**Nayeli:** I need the largest change in drain current per gate volt, the transconductance. That means B or C: seen from above, one is shorter than A and the other wider. A comes last.

**Tevita:** I'd put A first.

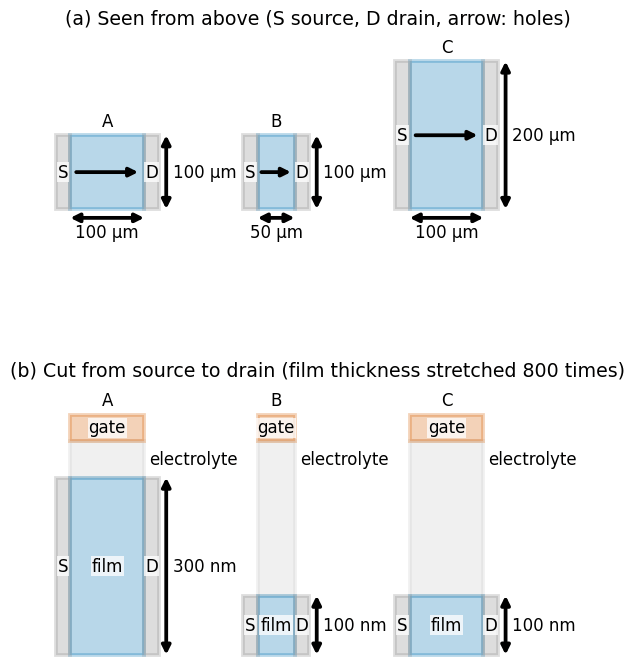

**Nayeli:** On what grounds? Nothing in (a) favours it.

**Tevita:** Look at the vertical arrows in (b). The thicknesses are stretched 800 times, but equally for all three, so the ratio of A's blue film to B's is real. These are organic electrochemical transistors: ions from the electrolyte enter the whole polymer film and change the number of holes throughout it. Thickness counts just as width does.

**Nayeli:** Then with the same polymer and voltages, the ideal transconductance goes as $Wd/L$: width times thickness over source-drain length. B gets a factor of two from its length, C from its width, and A gets the ratio of those film arrows. You're right, A wins. Why would anyone build the others?

**Tevita:** Because ions have to fill the film. Compare the blue areas of B and C in (a); their thickness is the same.

**Nayeli:** C has four times the area, so the same gate step must push four times the ionic charge into it, for the same change in current. And A holds even more film than C. So B is the choice when the gate can supply little charge, or when space is short.

**Tevita:** And C?

**Nayeli:** Its grey contacts are twice as long as B's in (a). If contact resistance falls inversely with width, C loses half as much voltage there at the same current.

**Tevita:** So C suits a process that must keep the film thin and has poor contacts. It also avoids B's narrow gap, if your patterning can't make one.

**Nayeli:** My gate can supply plenty of charge, and I can deposit a thick film. I'll take A.